\section*{Mean energy of sputtered atoms under a cut-off Thompson spectrum}

Let the number of emitted atoms per unit energy be
\begin{equation}
f(E)\propto\frac{E}{(E+U)^3},\qquad 0<E<E_{\max},
\end{equation}
and zero above $E_{\max}$. Here $E$ is the energy outside the surface, $U>0$ is the surface binding energy, and $\langle E\rangle$ is the average per emitted atom.

\subsection*{Dimensions first}

\textbf{Predict:} how many dimensionless variables control $\langle E\rangle/U$?

One. The prefactor of $f$ cancels, leaving two energies and hence one ratio:
\begin{equation}
\langle E\rangle=U\,g(x),\qquad x=\frac{E_{\max}}{U}.
\end{equation}
With $y=E/U$, the two integrals are
\begin{align}
\int_0^x\frac{y\,dy}{(1+y)^3}&=\frac{x^2}{2(1+x)^2},\\
\int_0^x\frac{y^2\,dy}{(1+y)^3}&=\ln(1+x)-\frac32+\frac{2}{1+x}-\frac{1}{2(1+x)^2}.
\end{align}
Their quotient, second over first, is
\begin{equation}
g(x)=\frac{2\left[(1+x)^2\ln(1+x)-x\right]}{x^2}-3 .
\end{equation}

\subsection*{Low cutoff or strong binding: $x\ll1$}

\textbf{Predict:} which energy drops out of the leading term?

$U$ does. Expanding the logarithm through $x^4$ gives $g=\frac23x-\frac16x^2+O(x^3)$, so
\begin{equation}
\langle E\rangle=\frac23E_{\max}\left[1-\frac{E_{\max}}{4U}+O(x^2)\right].
\end{equation}
At fixed $E_{\max}$, the mean tends to $\frac23E_{\max}$ as $U\to\infty$.

\subsection*{High cutoff or weak binding: $x\gg1$}

\textbf{Predict:} does the mean converge as $E_{\max}\to\infty$ at fixed $U$?

The first integral tends to $\frac12$, but the integrand of the second falls as $1/y$, so the mean diverges logarithmically. Insert $\ln(1+x)=\ln x+1/x+O(x^{-2})$ into $g$. The terms $2/x$ and $-2/x$ cancel, leaving
\begin{equation}
\langle E\rangle=2U\left[\ln\frac{E_{\max}}{U}-\frac32+\frac{2\ln x}{x}+O\!\left(\frac{\ln x}{x^2}\right)\right].
\end{equation}
At fixed $E_{\max}$, this tends to zero as $U\to0$.

\subsection*{Locating the crossover}

The local exponent for changes of $E_{\max}$ at fixed $U$ is
\begin{equation}
s=\frac{d\ln g}{d\ln x}=\frac{2x^2+4x-4(1+x)\ln(1+x)}{x^2g(x)} .
\end{equation}
It tends to 1 for small $x$ and to 0 for large $x$. Define the crossover by $s=\frac12$. A numerical solution gives $x_c=11.4$.

The plot below shows $\langle E\rangle/U=g(x)$ on logarithmic axes, together with the leading low-cutoff term $\frac23x$. The full curve follows this line at small $x$, then bends below it and continues to flatten beyond $x_c$. At the crossover the mean is 2.8 $U$, whereas the line would give 7.6 $U$.

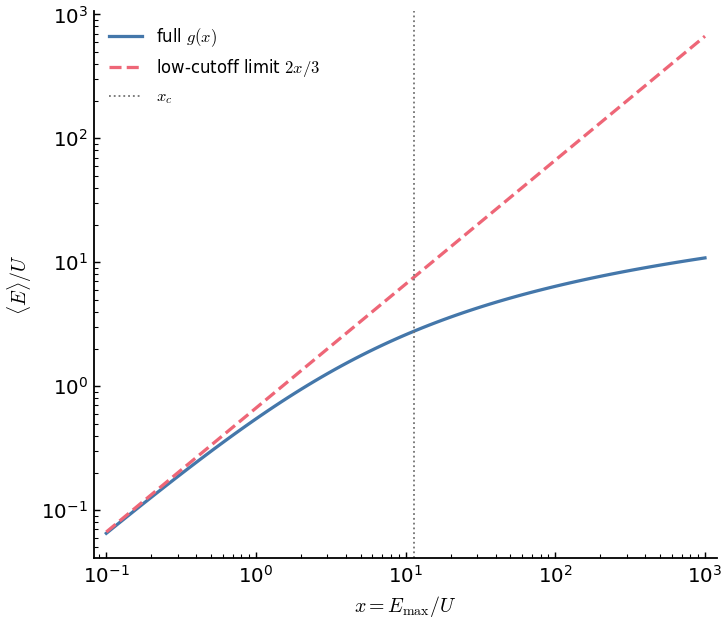

\subsection*{Numbers for a model metal target}

Take ions of mass $M_1=39.95$ amu (Ar$^+$) at $E_0=600$ eV, and a model metal with the atomic mass of Al, $M_2=26.98$ amu, and an assumed $U=3$ eV. Assume further that the cutoff is the largest elastic energy transfer to a target atom at rest, less the binding energy:
\begin{equation}
E_{\max}=\Lambda E_0-U,\qquad \Lambda=\frac{4M_1M_2}{(M_1+M_2)^2}.
\end{equation}
This gives $E_{\max}=574$ eV and $x=191$, above the crossover.

\begin{center}
\begin{tabular}{lc}
Expression & $\langle E\rangle$ (eV)\\ \hline
Logarithm and constant & 22.53\\
With the $2\ln x/x$ correction & 22.86\\
Full $g(x)$ & 22.86
\end{tabular}
\end{center}

The correction leaves less than a tenth of the original discrepancy. In this model the crossover lies at an ion energy $(1+x_c)U/\Lambda=38.5$ eV.

\textbf{Predict:} what does doubling $E_{\max}$ at fixed $U$ add to the mean?

To leading order it adds $2U\ln2=4.16$ eV; the full $g$ gives 4.02 eV.